# When can doping be ignored in silicon's phonon coupling?

Electron–phonon couplings are often calculated for an undoped crystal, then used for devices full of free carriers. Those carriers can alter the electric potential of a lattice vibration, and with it the force on an electron. A designer needs to know up to what density the undoped value can simply be kept.

The case here is an electron in a silicon-like model at 300 K. With an energy of 0.10 eV, it can emit a 63 meV optical phonon whose wavevector $q$ lies between the dashed lines. Colour shows how much the carriers change the squared coupling, so the simplest formula, "no change", is good wherever the colour stays near zero.

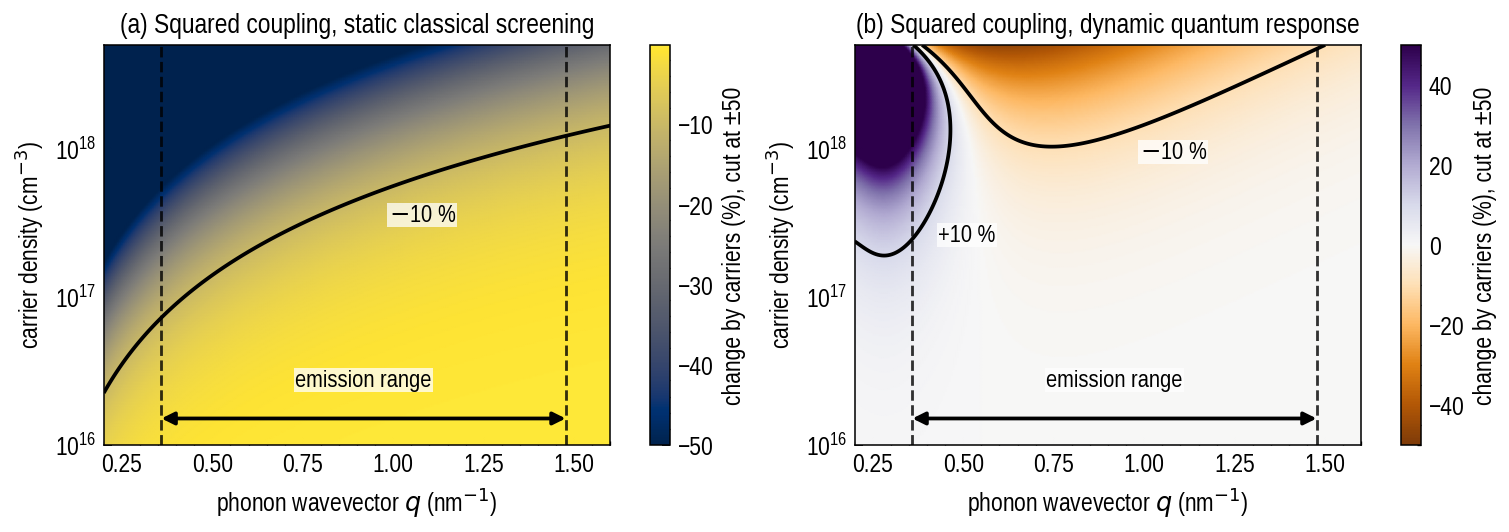

Start in panel (b), where the carriers respond at the phonon's own frequency. Follow the left dashed line upward from the bottom. It meets the +10 % curve at about $2\times10^{17}\ \mathrm{cm^{-3}}$. Below that density, the undoped coupling is good to 10 % across the whole emission range. If only phonons with $q$ above $0.5\ \mathrm{nm^{-1}}$ matter, the limit is set instead by the lowest point of the −10 % curve, several times higher.

Now follow the same dashed line in panel (a), which assumes that carriers adjust instantly. Its 10 % limit comes at a lower density, and the change has the opposite sign. Here the usual screening correction is worse than no correction.

The reason is speed. Carriers given time to settle gather where their potential energy is low, and weaken the potential. A free particle driven very fast is displaced against the force at each moment, so the carriers gather where the energy is high, and strengthen it. The changeover should come roughly where the phonon's phase velocity $\omega/q$ equals the thermal speed $v=\sqrt{2k_BT/m}$. With $\omega=9.6\times10^{13}\ \mathrm{s^{-1}}$ and $v=1.7\times10^{5}\ \mathrm{m/s}$ (for a mass $m$ of 0.321 electron masses),

$$q\approx\frac{\omega}{v}\approx0.6\ \mathrm{nm^{-1}}.$$

Compare this with the pale strip between purple and orange in panel (b).

For real silicon the limit needs one adjustment. The model's dielectric constant is 7.2, while silicon's is roughly 12. The carriers' effect depends on density divided by dielectric constant, so the same colours appear at densities $12/7.2\approx1.7$ times higher. The safe range then extends to roughly $2\times10^{17}\times1.7\approx3\times10^{17}\ \mathrm{cm^{-3}}$, for this electron energy and temperature and with the valley's mass treated as equal in all directions.